\section*{Vibronically induced intersystem crossing}

Intersystem crossing is the radiationless transition between electronic states of different spin. We consider the transition from a singlet $\mathrm S$ to a triplet $\mathrm T$ with Cartesian spin components $\mathrm T_\mu$, $\mu=x,y,z$. If the spin-orbit matrix element between them vanishes at the equilibrium geometry, its derivative along a vibration, called the promoting mode, can still give a finite rate.

\subsection*{Conventions and premises}

The results hold under the following premises.

\begin{enumerate}
\item The spin-free electronic Hamiltonian is $H_e(Q)$ and the spin-orbit operator is $H_{\mathrm{SO}}(Q)$. Here $Q$ is the mass-weighted normal coordinate of the promoting mode. The reference geometry, with $Q=0$, is the minimum of $\mathrm S$.
\item Initial and final states are Born--Oppenheimer products of an eigenstate of $H_e$ and a vibrational function. Derivative couplings are omitted, and the three triplet components have the same energy.
\item Both potential surfaces are harmonic, with the same normal modes and frequencies. The promoting mode has angular frequency $\omega$ and is undisplaced: its minimum lies at $Q=0$ in both states. The other modes, called accepting modes, may be displaced.
\item The spin-orbit matrix element is kept to first order in $Q$ and is evaluated at the reference values of the accepting coordinates.
\item The vibrations of $\mathrm S$ are in thermal equilibrium at temperature $T$. The final levels form a quasi-continuum, and the coupling is treated in lowest order by Fermi's golden rule.
\end{enumerate}

The gap $\Delta E$ is the energy of the singlet minimum minus that of the triplet minimum, so it is positive for a downhill transition.

\subsection*{Problem 1. The effective linear coupling}

Let $|\mathrm S(Q)\rangle$ and $|\mathrm T_\mu(Q)\rangle$ be eigenstates of $H_e(Q)$ without orbital degeneracy, and define
\begin{equation}
V_\mu(Q)=\langle \mathrm S(Q)|H_{\mathrm{SO}}(Q)|\mathrm T_\mu(Q)\rangle
=V_\mu(0)+V'_\mu Q+\dots
\label{eq:V}
\end{equation}
Express $V'_\mu=dV_\mu/dQ$ at $Q=0$ through states and energies of the reference geometry.

\paragraph{Solution.}
Expand both operators,
\begin{equation}
H_e=H_0+QW+\dots,\qquad H_{\mathrm{SO}}=h_0+Qh_1+\dots,
\end{equation}
where $W=\partial H_e/\partial Q$ is the vibronic operator and $h_1=\partial H_{\mathrm{SO}}/\partial Q$ is the spin-vibronic operator. States and electronic energies written without an argument belong to $Q=0$. Differentiating the eigenvalue equation of the singlet gives
\begin{equation}
(H_0-E_{\mathrm S})|\partial_Q\mathrm S\rangle
=\left(\frac{dE_{\mathrm S}}{dQ}-W\right)|\mathrm S\rangle .
\end{equation}
We choose the phase so that $\langle \mathrm S|\partial_Q\mathrm S\rangle=0$, and likewise for the triplet. Since $W$ does not act on spin, it mixes $\mathrm S$ with other singlets $\mathrm S_m$, and $\mathrm T_\mu$ with the same component $\mathrm T_{m\mu}$ of other triplets. Projection onto these states yields
\begin{equation}
\begin{aligned}
|\partial_Q\mathrm S\rangle&=\sum_{\mathrm S_m\ne\mathrm S}|\mathrm S_m\rangle
\frac{\langle \mathrm S_m|W|\mathrm S\rangle}{E_{\mathrm S}-E_{\mathrm S_m}},\\
|\partial_Q\mathrm T_\mu\rangle&=\sum_{\mathrm T_m\ne\mathrm T}|\mathrm T_{m\mu}\rangle
\frac{\langle \mathrm T_m|W|\mathrm T\rangle}{E_{\mathrm T}-E_{\mathrm T_m}} .
\end{aligned}
\end{equation}
The triplet element of $W$ is the same for each $\mu$, so that index is dropped. The product rule applied to Eq.~\eqref{eq:V} gives one term from the operator, one from the bra and one from the ket:
\begin{equation}
\begin{aligned}
V'_\mu={}&\langle \mathrm S|h_1|\mathrm T_\mu\rangle
+\sum_{\mathrm S_m\ne\mathrm S}
\frac{\langle \mathrm S|W|\mathrm S_m\rangle\langle \mathrm S_m|h_0|\mathrm T_\mu\rangle}{E_{\mathrm S}-E_{\mathrm S_m}}\\
&+\sum_{\mathrm T_m\ne\mathrm T}
\frac{\langle \mathrm S|h_0|\mathrm T_{m\mu}\rangle\langle \mathrm T_m|W|\mathrm T\rangle}{E_{\mathrm T}-E_{\mathrm T_m}} .
\end{aligned}
\label{eq:dV}
\end{equation}
We call these the direct term, the singlet path and the triplet path. Each denominator is a gap between states of the same spin. The three contributions are amplitudes for the same final component $\mu$, so they are added before the modulus is squared.

\subsection*{Problem 2. The golden-rule rate}

Insert the linear coupling into the golden rule and carry out the thermal average over the promoting mode.

\paragraph{Solution.}
Let $n$ and $n'$ be the initial and final quantum numbers of the promoting mode. Let $u$ and $v$ label the initial and final states of the accepting modes, with energies $\varepsilon_u$ and $\varepsilon_v$ above their zero-point levels. The zero-point energies of the two surfaces are equal and cancel. With Boltzmann weights $p_n$ and $p_u$ the rate is
\begin{equation}
\begin{aligned}
k=\frac{2\pi}{\hbar}\sum_\mu\sum_{n,n'}\sum_{u,v}{}&p_np_u\,
|\langle n'|V_\mu(Q)|n\rangle|^2\,|\langle v|u\rangle|^2\\
&\times\delta\bigl(\Delta E-(n'-n)\hbar\omega-\varepsilon_v+\varepsilon_u\bigr).
\end{aligned}
\end{equation}
The accepting modes enter through the Franck--Condon weighted density of states,
\begin{equation}
\mathrm{FC}(E)=\sum_{u,v}p_u|\langle v|u\rangle|^2\,
\delta(E-\varepsilon_v+\varepsilon_u).
\label{eq:FC}
\end{equation}
This is the probability density for these modes to take up the energy $E$. It has the dimension of an inverse energy, and completeness of the states $v$ makes its integral equal to one.

Because the promoting mode is undisplaced and keeps its frequency, both electronic states share one set of oscillator functions. With the ladder operators in $Q=\sqrt{\hbar/2\omega}\,(a+a^\dagger)$,
\begin{equation}
\begin{aligned}
\langle n'|V_\mu(Q)|n\rangle={}&V_\mu(0)\,\delta_{n',n}\\
&+V'_\mu\sqrt{\frac{\hbar}{2\omega}}
\left(\sqrt{n+1}\,\delta_{n',n+1}+\sqrt n\,\delta_{n',n-1}\right).
\end{aligned}
\end{equation}
The three terms lead to different final levels, so the squared modulus contains no cross terms. It is linear in $n$, and the thermal average replaces $n$ by its mean. With $\xi=\hbar\omega/2k_BT$ and $p_n=(1-e^{-2\xi})e^{-2n\xi}$, the geometric series gives
\begin{equation}
\bar n=\sum_{n=0}^\infty np_n=\frac{1}{e^{2\xi}-1},\qquad 2\bar n+1=\coth\xi .
\label{eq:nbar}
\end{equation}
The rate therefore splits into two parts, $k=k_0+k_{\mathrm{vib}}$, with
\begin{equation}
k_0=\frac{2\pi}{\hbar}\sum_\mu|V_\mu(0)|^2\,\mathrm{FC}(\Delta E),\qquad
k_{\mathrm{vib}}=\frac{2\pi}{\hbar}\sum_\mu|V'_\mu|^2\,\frac{\hbar}{2\omega}\,B,
\label{eq:rate}
\end{equation}
where
\begin{equation}
B=(\bar n+1)\,\mathrm{FC}(\Delta E-\hbar\omega)+\bar n\,\mathrm{FC}(\Delta E+\hbar\omega).
\label{eq:B}
\end{equation}
The vibronic rate follows from $k_0$ on replacing the product $|V_\mu(0)|^2\,\mathrm{FC}(\Delta E)$ by $|V'_\mu|^2(\hbar/2\omega)B$. In the first term of $B$ one promoting quantum is created, which leaves $\Delta E-\hbar\omega$ for the accepting modes. In the second, one quantum is absorbed and they must take up $\Delta E+\hbar\omega$. As $T\to0$ the weight of absorption vanishes, while that of creation tends to one.

\subsection*{Problem 3. A model for the accepting modes}

Find $\mathrm{FC}(E)$ for a set of classical modes together with one quantum mode of angular frequency $\Omega$. Take the quantum mode to start in its ground state, which is the limit $\hbar\Omega\gg k_BT$ of its thermal distribution.

\paragraph{Solution.}
A classical mode with mass-weighted coordinate $X_l$, frequency $\omega_l$ and displacement $d_l$ has the potential $\omega_l^2X_l^2/2$ in the singlet and $\omega_l^2(X_l-d_l)^2/2$ in the triplet. In a transition at fixed coordinates and momenta these modes take up the energy
\begin{equation}
E=\lambda-\sum_l\omega_l^2d_lX_l,\qquad
\lambda=\frac12\sum_l\omega_l^2d_l^2,
\end{equation}
where $\lambda$ is their reorganisation energy. The $X_l$ are independent Gaussian variables with zero mean and variance $k_BT/\omega_l^2$. Hence $E$ is Gaussian with mean $\lambda$ and variance $2\lambda k_BT$, and its density is
\begin{equation}
G(E)=\frac{1}{\sqrt{4\pi\lambda k_BT}}
\exp\left[-\frac{(E-\lambda)^2}{4\lambda k_BT}\right].
\label{eq:G}
\end{equation}

For the quantum mode with displacement $d$, define the Huang--Rhys factor $\gamma=\Omega d^2/2\hbar$. In the oscillator basis of the triplet, the initial ground state is a coherent state whose amplitude has modulus $\sqrt\gamma$. Its squared overlap with level $j$ is the Poisson weight $e^{-\gamma}\gamma^j/j!$. The energies taken up by independent modes add, so their distributions are convolved, and Eq.~\eqref{eq:FC} becomes
\begin{equation}
\mathrm{FC}(E)=\sum_{j=0}^\infty\frac{e^{-\gamma}\gamma^j}{j!}\,G(E-j\hbar\Omega).
\label{eq:model}
\end{equation}

\subsection*{Problem 4. The soft-mode limit}

(a) Find the limit of $k_{\mathrm{vib}}$ for a soft promoting mode, with its leading correction, when $\mathrm{FC}$ is smooth and positive near $\Delta E$. (b) Evaluate the ratio of the full rate to this limit for $\mathrm{FC}=G$.

\paragraph{Solution.}
(a) Write $\mathrm{FC}_\pm=\mathrm{FC}(\Delta E\pm\hbar\omega)$. Equation~\eqref{eq:nbar} lets us separate $B$ into a symmetric and an antisymmetric part:
\begin{equation}
B=\coth\xi\;\frac{\mathrm{FC}_-+\mathrm{FC}_+}{2}+\frac{\mathrm{FC}_--\mathrm{FC}_+}{2}.
\end{equation}
If $\mathrm{FC}$ changes little over the interval $\Delta E\pm\hbar\omega$, both densities tend to $\mathrm{FC}(\Delta E)$ and the rate tends to
\begin{equation}
k_{\mathrm{soft}}=\frac{2\pi}{\hbar}\sum_\mu|V'_\mu|^2\,
\frac{\hbar}{2\omega}\coth\left(\frac{\hbar\omega}{2k_BT}\right)\mathrm{FC}(\Delta E).
\label{eq:soft}
\end{equation}
The factor $(\hbar/2\omega)\coth\xi$ is the thermal mean square $\langle Q^2\rangle$. Equation~\eqref{eq:soft} thus has the form of $k_0$, with the squared coupling replaced by the mean of $|V'_\mu Q|^2$. For $\xi\ll1$ the mean square approaches the classical value $k_BT/\omega^2$.

Taylor expansion of $\mathrm{FC}_\pm$ at fixed temperature gives the ratio
\begin{equation}
R=\frac{k_{\mathrm{vib}}}{k_{\mathrm{soft}}}
=1+\frac{(\hbar\omega)^2}{2\,\mathrm{FC}}
\left(\frac{d^2\mathrm{FC}}{dE^2}-\frac{1}{k_BT}\frac{d\,\mathrm{FC}}{dE}\right)+O(\omega^4),
\end{equation}
with the density and its derivatives taken at $\Delta E$. The second derivative comes from the symmetric part. The first derivative comes from the antisymmetric part, which in the ratio is multiplied by $\tanh\xi=\xi+O(\xi^3)$.

(b) Equation~\eqref{eq:G} gives
\begin{equation}
\frac{G(\Delta E\mp\hbar\omega)}{G(\Delta E)}
=\exp\left[\pm\xi\,\frac{\Delta E-\lambda}{\lambda}-\frac{(\hbar\omega)^2}{4\lambda k_BT}\right].
\end{equation}
The weights are $\bar n+1=e^{\xi}/(2\sinh\xi)$ and $\bar n=e^{-\xi}/(2\sinh\xi)$. Their exponentials cancel the factors $e^{\mp\xi}$ in the shifted Gaussians, leaving
\begin{equation}
R=\exp\left[-\frac{(\hbar\omega)^2}{4\lambda k_BT}\right]
\frac{\cosh(\xi\,\Delta E/\lambda)}{\cosh\xi}.
\end{equation}
This tends to one as $\omega\to0$. At fixed $\omega$, $\lambda$ and $T$ it grows without bound with $|\Delta E|$, so $\hbar\omega\ll k_BT$ is not by itself sufficient for Eq.~\eqref{eq:soft}.

\subsection*{Problem 5. A planar five-membered ring}

Model a ring with one heteroatom as planar with $C_{2v}$ symmetry. It lies in the $yz$ plane, with $z$ along the twofold axis. The characters under $(C_2,\sigma_{xz},\sigma_{yz})$ are $(+,+,+)$ for $A_1$, $(+,-,-)$ for $A_2$, $(-,+,-)$ for $B_1$ and $(-,-,+)$ for $B_2$. The $x$, $y$ and $z$ components of an axial vector then transform as $B_2$, $B_1$ and $A_2$.

Two active electrons occupy three real orthonormal orbitals: $\phi_1$ ($\pi$, symmetry $a_2$), $\phi_2$ ($\pi^*$, $b_1$) and $\phi_3$ ($\sigma^*$, $a_1$). The spatial functions are
\begin{equation}
\Phi_p^\pm=\frac{\phi_1(1)\phi_p(2)\pm\phi_p(1)\phi_1(2)}{\sqrt2},\qquad p=2,3,
\end{equation}
with the upper sign for singlets and the lower for triplets. The choice $p=2$ gives $\mathrm S$ and $\mathrm T$, both of symmetry $B_2$. The choice $p=3$ gives the intermediate states $\mathrm S_\sigma$ and $\mathrm T_\sigma$, both $A_2$. Take these as the eigenstates of $H_0$ that the model retains, with positive gaps $D_{\mathrm S}=E_{\mathrm S_\sigma}-E_{\mathrm S}$ and $D_{\mathrm T}=E_{\mathrm T_\sigma}-E_{\mathrm T}$.

Let $H_{\mathrm{SO}}=\mathbf g(1)\cdot\mathbf s_1+\mathbf g(2)\cdot\mathbf s_2$, with spins in units of $\hbar$. The orbital operator $\mathbf g$ is a Hermitian, purely imaginary axial vector. Let $W$ be a sum of real one-electron operators. Find the rate induced by a $b_1$ mode.

\paragraph{Solution.}
Reflection in the ring plane reverses a $b_1$ coordinate. The mode is therefore an out-of-plane motion, and both surfaces are even in $Q$, in agreement with premise 3.

Let $\chi_0$ be the singlet spin function, and define the triplet functions by $\chi_\mu=(s_{1\mu}-s_{2\mu})\chi_0$. These are orthonormal. The part of $H_{\mathrm{SO}}$ that connects singlets with triplets is $\tfrac12[\mathbf g(1)-\mathbf g(2)]\cdot(\mathbf s_1-\mathbf s_2)$. Exchanging the electrons shows that $-\mathbf g(2)$ contributes as much as $\mathbf g(1)$, so that
\begin{equation}
\langle\Phi_p^+\chi_0|H_{\mathrm{SO}}|\Phi_r^-\chi_\mu\rangle
=\langle\Phi_p^+|g^\mu(1)|\Phi_r^-\rangle
=\tfrac12\left(g^\mu_{11}\delta_{pr}-g^\mu_{pr}\right),
\end{equation}
where $g^\mu_{pr}=\langle\phi_p|g^\mu|\phi_r\rangle$.

An imaginary Hermitian operator has an antisymmetric matrix in a real basis, so its diagonal elements vanish. Setting $p=r=2$ gives $V_\mu(0)=0$ and hence $k_0=0$. The same argument applies to $\partial\mathbf g/\partial Q$, so the direct term of Eq.~\eqref{eq:dV} vanishes in this model too.

The product $\phi_2\phi_3$ has symmetry $B_1$, which makes $g^x_{23}=g^z_{23}=0$. Writing $g^y_{23}=-g^y_{32}=2i\eta$ with real $\eta$, we obtain
\begin{equation}
\langle \mathrm S_\sigma|h_0|\mathrm T_y\rangle=i\eta,\qquad
\langle \mathrm S|h_0|\mathrm T_{\sigma y}\rangle=-i\eta .
\end{equation}
The operator $W$ has the symmetry of the mode and also connects $\phi_2$ with $\phi_3$. If $w$ is this one-electron element, then $\langle \mathrm S|W|\mathrm S_\sigma\rangle=\langle \mathrm T_\sigma|W|\mathrm T\rangle=w$. Equation~\eqref{eq:dV} gives $V'_x=V'_z=0$ and
\begin{equation}
V'_y=\frac{w\,(i\eta)}{-D_{\mathrm S}}+\frac{(-i\eta)\,w}{-D_{\mathrm T}}
=i\eta w\left(\frac1{D_{\mathrm T}}-\frac1{D_{\mathrm S}}\right).
\label{eq:paths}
\end{equation}
The mode populates the component $\mathrm T_y$. The singlet and triplet paths have opposite signs and cancel when the two gaps are equal.

Introduce the vibronic energy $\kappa=w\sqrt{\hbar/\omega}$, which is the coupling per unit of the dimensionless coordinate $Q\sqrt{\omega/\hbar}$. Equation~\eqref{eq:rate} becomes
\begin{equation}
k=\frac{\pi}{\hbar}\Lambda^2B,\qquad
\Lambda=\left|\eta\kappa\left(\frac1{D_{\mathrm S}}-\frac1{D_{\mathrm T}}\right)\right|.
\label{eq:ring}
\end{equation}

\subsection*{Problem 6. Models of thiophene and selenophene}

Represent thiophene and selenophene by two rings of the kind defined in Problem 5, with the density of Eq.~\eqref{eq:model}. All molecular parameters below are assumed, so the results belong to the models and are not data for the real molecules.

For both rings assume $\Delta E=1.2$ eV, $D_{\mathrm S}=1.0$ eV, $D_{\mathrm T}=1.5$ eV and $\kappa=50$ meV. For the accepting modes assume $\lambda=0.15$ eV, $\hbar\Omega=0.18$ eV and $\gamma=2$. For the thiophene model assume $\eta=4$ meV and $\hbar\omega=30$ meV. Represent the replacement of sulfur by selenium through a stronger spin-orbit element and a softer mode, with assumed values $\eta=20$ meV and $\hbar\omega=25$ meV.

At $T=300$ K, (a) compute the rate of $\mathrm S\to\mathrm T$ in each model, (b) compare it with the soft-mode limit, (c) factorise the ratio of the two rates, and (d) find the effect of omitting the triplet path.

\paragraph{Solution.}
(a) The thermal energy is $k_BT=25.9$ meV, so $\hbar\Omega/k_BT=7.0$. The occupations follow from Eq.~\eqref{eq:nbar} and the densities from Eq.~\eqref{eq:model}. Equations~\eqref{eq:B} and \eqref{eq:ring} then give the rates, and Eq.~\eqref{eq:soft} gives their soft-mode limits.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Thiophene model & Selenophene model\\
\hline
$\Lambda$ (meV) & $0.0667$ & $0.333$\\
$\bar n$ & $0.456$ & $0.613$\\
$\coth\xi$ & $1.91$ & $2.23$\\
$\mathrm{FC}(\Delta E-\hbar\omega)$ (eV$^{-1}$) & $0.109$ & $0.106$\\
$\mathrm{FC}(\Delta E)$ (eV$^{-1}$) & $0.0910$ & $0.0910$\\
$\mathrm{FC}(\Delta E+\hbar\omega)$ (eV$^{-1}$) & $0.0768$ & $0.0789$\\
$B$ (eV$^{-1}$) & $0.194$ & $0.219$\\
$k$ (s$^{-1}$) & $4.12 \times 10^{6}$ & $1.16 \times 10^{8}$\\
$1/k$ (ns) & $242$ & $8.59$\\
$k_{\mathrm{soft}}$ (s$^{-1}$) & $3.69 \times 10^{6}$ & $1.07 \times 10^{8}$\\
\hline
\end{tabular}
\end{center}

Creation of a promoting quantum has both the larger weight and the larger density. It carries $82$\% of the rate in the thiophene model and $78$\% in the selenophene model.

(b) The ratio $R=k/k_{\mathrm{soft}}$ is $1.12$ for the thiophene model and $1.08$ for the selenophene model. The soft-mode formula lies below the full rate in both cases, and it is closer for the ring with the softer mode.

The promoting quantum $\hbar\omega$ is varied in the figure, which shows $R$ for the model gap $\Delta E=1.2$ eV and two smaller gaps, at $T=300$ K and with the accepting modes unchanged. Since $R$ does not depend on $\eta$, the thiophene (Th) and selenophene (Se) models both lie on the top curve, at the marked quanta. All curves tend to one as $\omega\to0$, but the error of the soft-mode formula depends on the gap in size and sign: it underestimates the rate at the model gap and overestimates it at $\Delta E=\lambda=0.15$ eV.

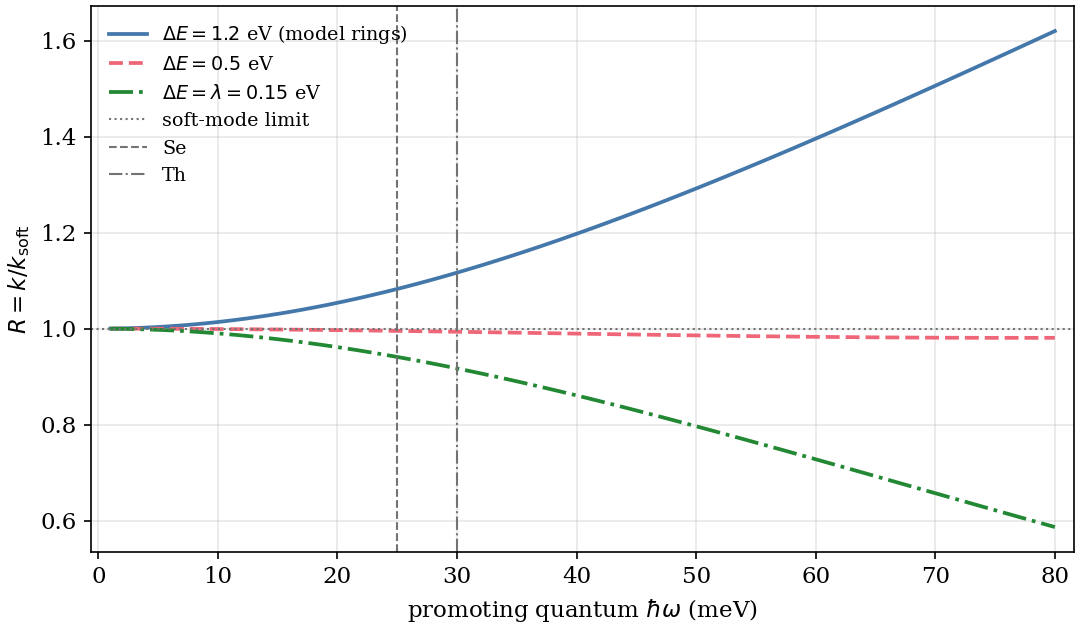

(c) Label the thiophene and selenophene models by Th and Se. They share $\kappa$ and the gaps, so Eq.~\eqref{eq:ring} gives
\begin{equation}
\frac{k_{\mathrm{Se}}}{k_{\mathrm{Th}}}
=\left(\frac{\eta_{\mathrm{Se}}}{\eta_{\mathrm{Th}}}\right)^2\frac{B_{\mathrm{Se}}}{B_{\mathrm{Th}}}
=25\times 1.13=28.2.
\end{equation}
The larger factor comes from the assumed spin-orbit elements. The smaller one comes from the softer promoting mode, whose occupation is higher.

(d) Without the triplet path, Eq.~\eqref{eq:paths} would give $\Lambda=|\eta\kappa|/D_{\mathrm S}$. Both rates would be multiplied by
\begin{equation}
\left(\frac{D_{\mathrm T}}{D_{\mathrm T}-D_{\mathrm S}}\right)^2=9.0.
\end{equation}
Destructive interference between the two paths therefore lowers the crossing rate of each model ring by this factor relative to the singlet path alone, and it leaves the ratio of the selenophene and thiophene model rates unchanged.